# Where to join two potential tables

You need one table of the potential $\phi$ of an A–B alloy at 500 K, wrong by no more than 1 meV per site. Here $\mu$ is the energy gained from the reservoirs when a B atom replaces an A atom. Two runs are available, each started from a correct $\phi$ at its own end of the $\mu$ range: red from the left, green from the right. Use red at low $\mu$ and green at high $\mu$. At which $\mu$ should the table switch, and how exactly must you hit it?

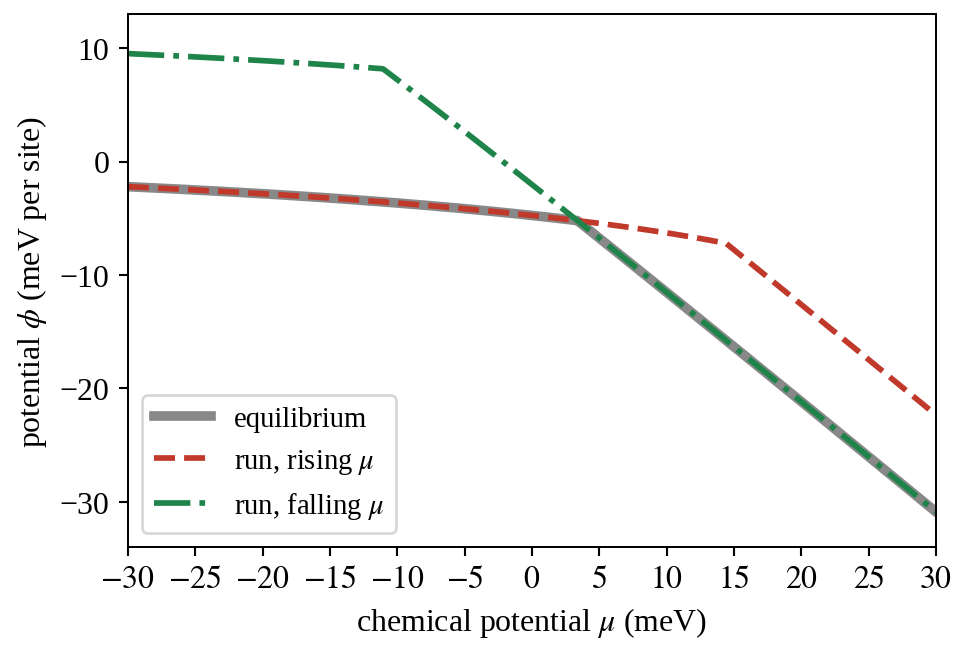

The curves come from a model alloy whose energy depends on composition alone, with each run's change of phase drawn as a sudden switch.

## The hidden composition jump

The tolerance depends on a quantity with no axis here: the fraction $x$ of B atoms. It is in the slopes, because $x=-d\phi/d\mu$ at fixed temperature.

Between $\mu=0$ and 10 meV, green falls from about $-2$ to $-11.5$ meV, so $x\approx9.5/10=0.95$. Read red's fall over the same interval and divide by the same 10 meV. Subtracting this much smaller fraction from 0.95 leaves a jump $\Delta x\approx0.8$ between the phases.

This is also the rate at which the two curves separate. A switch misplaced by $\delta\mu$ therefore causes an error of at most about $0.8\,|\delta\mu|$, and the 1 meV limit allows

$$|\delta\mu|\approx\frac{1\ \text{meV}}{0.8}\approx1.2\ \text{meV}.$$

## Choice and margin

**Switch where red and green cross, at $\mu\approx3.5$ meV.** If the crossing is read to ±0.5 meV, the error stays within 0.4 meV per site, leaving 0.6 meV of the allowance unused.

Red's own bend lies far outside the window: follow the vertical gap from there down to green. That bend marks where the run finally changed phase, and its delay is specific to this model and ramp. Beyond it, red runs parallel to green, so its slope still gives the right composition even though its height is wrong.